# Redox nitrogen yield of halide–ammonia nitride ALD

**Conventions.** A metal halide $\mathrm{MX}_z$ (X is a halogen, $z$ the metal valence) and ammonia grow a film $\mathrm{MN}_x$. All amounts are counted per metal atom deposited:

- $a$: $\mathrm{NH_3}$ consumed, that is, supplied minus recovered unreacted
- $q$: HX released
- $b$: $\mathrm{N_2}$ released

The basic premises are that the film contains M and N alone, that $\mathrm{NH_3}$ is the only reductant, and that HX and $\mathrm{N_2}$ are the only by-products. Problem 4 relaxes them. Oxidation numbers are formal: $+1$ for H, $-1$ for X, $-3$ for N in ammonia and in the nitride, $0$ for N in $\mathrm{N_2}$.

## Problem 1. Atom balance

Find $a$, $q$ and $b$ for given $z$ and $x$. State which compositions $x$ are compatible with $\mathrm{N_2}$ as a by-product, and find the fraction of the consumed nitrogen that leaves as $\mathrm{N_2}$.

**Solution.** The overall reaction is

$$\mathrm{MX}_z + a\,\mathrm{NH_3} \rightarrow \mathrm{MN}_x + q\,\mathrm{HX} + b\,\mathrm{N_2}.$$

The metal is balanced as written. The other three elements give

$$\text{N: } a = x + 2b,\qquad \text{H: } 3a = q,\qquad \text{X: } z = q.$$

In matrix form the unknowns obey

$$\begin{pmatrix}1&0&-2\\3&-1&0\\0&1&0\end{pmatrix}\begin{pmatrix}a\\q\\b\end{pmatrix}=\begin{pmatrix}x\\0\\z\end{pmatrix}.$$

The determinant is $-6$, so there is one solution. The halogen balance gives $q=z$, the hydrogen balance then gives $a=z/3$, and the nitrogen balance gives

$$\boxed{\,b=\frac{a-x}{2}=\frac{z-3x}{6}\,}$$

A by-product has $b\ge 0$, which requires $x\le z/3$. At $x=z/3$ the nitrogen delivered with the hydrogen exactly fills the film, and no $\mathrm{N_2}$ forms.

Each $\mathrm{N_2}$ carries two nitrogen atoms, so the fraction of consumed nitrogen that leaves as $\mathrm{N_2}$ is

$$\phi=\frac{2b}{a}=1-\frac{3x}{z}.$$

The formula gives these balances for five combinations of halide and target film:

| Halide | Film | $z$ | $x$ | $\mathrm{NH_3}$ per M | $\mathrm{N_2}$ per M |
|---|---|---|---|---|---|
| $\mathrm{TiCl_4}$ | $\mathrm{TiN}$ | 4 | 1 | 4/3 | 1/6 |
| $\mathrm{TaCl_5}$ | $\mathrm{TaN}$ | 5 | 1 | 5/3 | 1/3 |
| $\mathrm{WF_6}$ | $\mathrm{W_2N}$ | 6 | 1/2 | 2 | 3/4 |
| $\mathrm{AlCl_3}$ | $\mathrm{AlN}$ | 3 | 1 | 1 | 0 |
| $\mathrm{TaCl_5}$ | $\mathrm{Ta_3N_5}$ | 5 | 5/3 | 5/3 | 0 |

The two tantalum films consume the same amount of ammonia, because $a$ depends on $z$ alone. They differ in how the nitrogen is divided between film and gas.

The plot below shows $b$ against $x$ for the metal valences $z=3$ to $6$, with the five films of the table as points. Each line reaches $b=0$ at $x=z/3$, and its continuation below zero is incompatible with $\mathrm{N_2}$ as a by-product. At the same $x$, a halide of higher valence releases more $\mathrm{N_2}$.

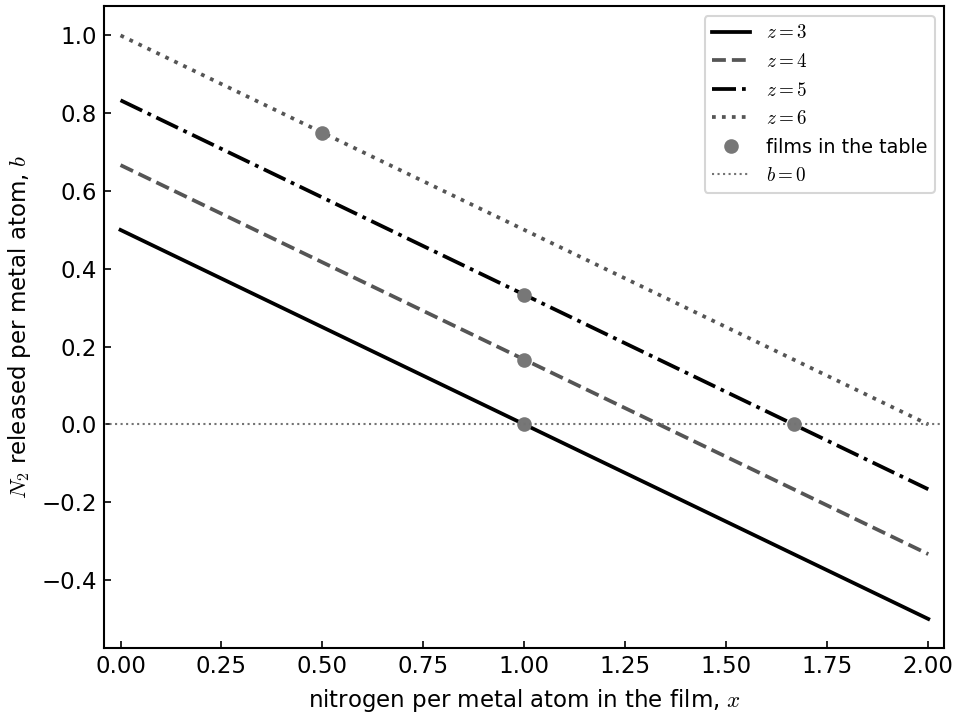

## Problem 2. Electron balance

Obtain $b$ from oxidation numbers, and show that this second route follows from the atom balances.

**Solution.** The halide is neutral, so the metal starts at $+z$. The film is neutral and each of its $x$ nitrogen atoms counts $-3$, so the metal ends at a mean oxidation number $+3x$. Each metal atom therefore gains

$$n_e = z-3x$$

electrons. Hydrogen and halogen keep their oxidation numbers. The electrons come from nitrogen that passes from $-3$ to $0$, which is three electrons per atom and six per $\mathrm{N_2}$. Equating electrons lost and gained gives

$$6b=z-3x .$$

To connect the two routes, write each atom balance as an expression that vanishes, multiply it by the oxidation number of that element in ammonia or in HX, and add:

$$-3\,(a-x-2b)+1\,(3a-q)-1\,(z-q)=3x+6b-z .$$

The left side is zero by the atom balances, so the right side is zero too. The electron balance is thus a linear combination of the three atom balances. The divisor 6 is the number of electrons released per $\mathrm{N_2}$, and the numerator is the reduction of the metal.

## Problem 3. Two half-cycles

In ALD the halide and the ammonia arrive in separate pulses. Let $p$ HX per metal atom leave during the halide pulse, and let $b_1$ and $b_2$ be the $\mathrm{N_2}$ released in the halide and ammonia pulses. In steady growth the surface termination after a full cycle is the same as before it. Does the total $b_1+b_2$ depend on $p$? Do the balances fix $b_1$ and $b_2$ separately?

**Solution.** Let $q_2$ be the HX released in the ammonia pulse. The changes in the atoms held by the solid, surface groups included, are:

| Element | Halide pulse | Ammonia pulse | Required sum |
|---|---|---|---|
| X | $z-p$ | $-q_2$ | $0$ |
| H | $-p$ | $3a-q_2$ | $0$ |
| N | $-2b_1$ | $a-2b_2$ | $x$ |

The sums for X and H vanish because the termination is restored and the added film contains neither element. The sum for N is the nitrogen of the added film.

The first row gives $q_2=z-p$. The second gives $3a=p+q_2=z$, from which $p$ has cancelled. The third gives

$$b_1+b_2=\frac{a-x}{2}=\frac{z-3x}{6}.$$

The total is independent of $p$. The number of surface hydrogen atoms that react with the arriving halide moves HX from one pulse to the other and leaves the nitrogen yield of the cycle unchanged.

The separate values are not fixed. Replacing $b_1$ by $b_1+\varepsilon$ and $b_2$ by $b_2-\varepsilon$ leaves all three sums as they were. What changes is the state between the pulses: the solid then holds $2\varepsilon$ fewer nitrogen atoms per metal atom. With $m_\mathrm{N}$ the mass of a nitrogen atom, the mass gain of the halide pulse falls by $2\varepsilon m_\mathrm{N}$ and that of the ammonia pulse rises by the same amount.

## Problem 4. Residues, hydrogen and ammonium salt

Let the film be $\mathrm{MN}_x\mathrm{X}_y\mathrm{H}_w$. Let $u$ molecules of $\mathrm{H_2}$ be released per metal atom, with $u<0$ if $\mathrm{H_2}$ is supplied and consumed. Let $s$ formula units of the salt $\mathrm{NH_4X}$ form per metal atom. Now $q$ counts free HX, and $a$ includes the ammonia bound in the salt. Find the new $\mathrm{N_2}$ yield.

**Solution.** The balances become

$$\text{X: } z=y+q+s,$$
$$\text{H: } 3a=w+q+4s+2u,$$
$$\text{N: } a=x+2b+s.$$

The first gives $q=z-y-s$. Inserting this in the second gives

$$a=s+\frac{z-y+w+2u}{3},$$

and the third then yields

$$b=\frac{z-3x-y+w+2u}{6}.$$

Four consequences follow, each with the other quantities held fixed:

1. **Salt.** The quantity $s$ cancels from $b$. Each $\mathrm{NH_4X}$ consumes one more ammonia molecule and removes one free HX, without any redox change.
2. **Residual halogen.** Each X atom left in the film lowers $b$ by 1/6, because the metal is reduced by one electron less.
3. **Residual hydrogen.** Each H atom left in the film, counted as $+1$, raises $b$ by 1/6.
4. **Molecular hydrogen.** Each $\mathrm{H_2}$ released raises $b$ by 1/3, and each $\mathrm{H_2}$ consumed lowers it by 1/3.

The last point shows what the premise of a single reductant does. For $z=4$, $x=1$, $y=w=0$ and $u=-1/2$ the yield is zero:

$$\mathrm{TiCl_4}+\mathrm{NH_3}+\tfrac12\mathrm{H_2}\rightarrow\mathrm{TiN}+4\,\mathrm{HCl}.$$

Here the hydrogen molecule supplies the electron that ammonia would otherwise supply.

## Problem 5. Composition from the by-product ratio

Over complete steady cycles, the calibrated molecular ratio $r=b/q$ of released $\mathrm{N_2}$ to released HX is measured. Take $w=u=s=0$ and a known halogen residue $y$. Express $x$ through $r$, and find how an uncertainty $\delta r$ carries over to $x$.

**Solution.** From Problem 4, $q=z-y$ and $b=(z-y-3x)/6$. Therefore

$$r=\frac{z-y-3x}{6(z-y)},\qquad x=\frac{z-y}{3}\,(1-6r).$$

For a film free of halogen this reduces to

$$x=\frac z3-2zr .$$

Differentiation at fixed $y$ gives

$$|\delta x|=2(z-y)\,|\delta r| .$$

For $y=0$, the relation $2zr=z/3-x$ turns this into

$$|\delta x|=\left(\frac z3-x\right)\frac{|\delta r|}{r}.$$

The relative error of the ratio is thus multiplied by the distance of the composition from the redox-free limit $x=z/3$.

## Problem 6. TiN from $\mathrm{TiCl_4}$ and $\mathrm{NH_3}$

Apply the results to stoichiometric TiN under the basic premises, unless a part states otherwise.

**(a)** Write the overall reaction in whole numbers. Give the $\mathrm{N_2}$ yield, the ratio to HCl and the fraction of consumed nitrogen that is oxidised.

**Solution.** With $z=4$ and $x=1$,

$$b=\frac{4-3}{6}=\frac16,\qquad a=\frac43,\qquad q=4 .$$

Multiplying the reaction by six gives

$$6\,\mathrm{TiCl_4}+8\,\mathrm{NH_3}\rightarrow 6\,\mathrm{TiN}+24\,\mathrm{HCl}+\mathrm{N_2}.$$

Titanium passes from $+4$ to $+3$. Six titanium atoms take up the six electrons released when one $\mathrm{N_2}$ forms. The ratio is $r=1/24$, and the oxidised fraction is $\phi=1/4$: of eight nitrogen atoms, six enter the film and two leave as $\mathrm{N_2}$.

**(b)** One face of a wafer of diameter 300 mm carries cylindrical holes of diameter 100 nm and depth 5000 nm on a square grid of pitch 200 nm. The model assumes that each cycle deposits 1.5 Ti atoms per nm² uniformly on all surfaces of this face, hole walls and bottoms included. The grid covers the whole face, and the change of hole diameter within the cycle is disregarded. Each pulse takes place in a closed volume of 0.01 m³ at 600 K, with evacuation between the pulses. The gas is ideal, and deposition elsewhere is excluded. Find the $\mathrm{N_2}$ released per cycle and the partial-pressure rises of $\mathrm{N_2}$ and HCl, each summed over the two pulses.

**Solution.** The bottom of a hole replaces the area of its opening, so each grid cell gains the area of the wall. With hole diameter $d$, depth $L$ and pitch $g$, the area factor is

$$f=1+\frac{\pi dL}{g^2},$$

which equals 40.3. With wafer diameter $D$ and $\sigma$ titanium atoms per area and cycle, the number deposited is

$$N_\mathrm{Ti}=\sigma f\,\frac{\pi D^2}{4}.$$

This is 4.27 × 10¹⁸ atoms. The nitrogen release is $N_\mathrm{Ti}/6$, or 7.12 × 10¹⁷ molecules per cycle. The ideal-gas law gives the summed rises

$$\Delta P_{\mathrm{N_2}}=\frac{N_\mathrm{Ti}k_BT}{6V},\qquad \Delta P_{\mathrm{HCl}}=\frac{4N_\mathrm{Ti}k_BT}{V},$$

where $V$ is the closed volume. They are 0.590 Pa for $\mathrm{N_2}$ and 14.1 Pa for HCl. By Problem 3 these sums hold for any division of the HCl between the pulses. The absolute numbers belong to the model, since they scale with the assumed $\sigma$.

**(c)** By how much does the mass gain of the halide pulse change if all $\mathrm{N_2}$ leaves in that pulse instead of in the ammonia pulse, with $p$ unchanged? Compare with the gain of the full cycle.

**Solution.** Problem 3 applies with $\varepsilon=1/6$. The gain of the halide pulse is lower by $2m_\mathrm{N}/6=m_\mathrm{N}/3$, or 4.67 amu per titanium atom. The full cycle adds $m_\mathrm{Ti}+m_\mathrm{N}$, or 61.9 amu. The shift is 7.55 % of the cycle gain, while the cycle gain itself stays the same.

**(d)** A made-up reading gives $r=$ 0.040 with a relative uncertainty of 0.05. Find $x$ for a film free of chlorine. Then find $x$ for the same reading if the film holds 0.03 Cl atoms per Ti atom.

**Solution.** Without chlorine, $x=4/3-8r$, which gives 1.013. The uncertainty is $8\,\delta r$, or 0.016. The deviation from $x=1$ is smaller than this uncertainty, so the reading is compatible with stoichiometric TiN.

With chlorine, $x=(4-y)(1-6r)/3$, which gives 1.006. The residue multiplies the inferred nitrogen content by $1-y/4$.

**Final result.** Under the basic premises, the growth of $\mathrm{MN}_x$ from $\mathrm{MX}_z$ and ammonia releases

$$b=\frac{z-3x}{6}$$

$\mathrm{N_2}$ molecules per metal atom. For TiN from $\mathrm{TiCl_4}$ this is one $\mathrm{N_2}$ for every six titanium atoms.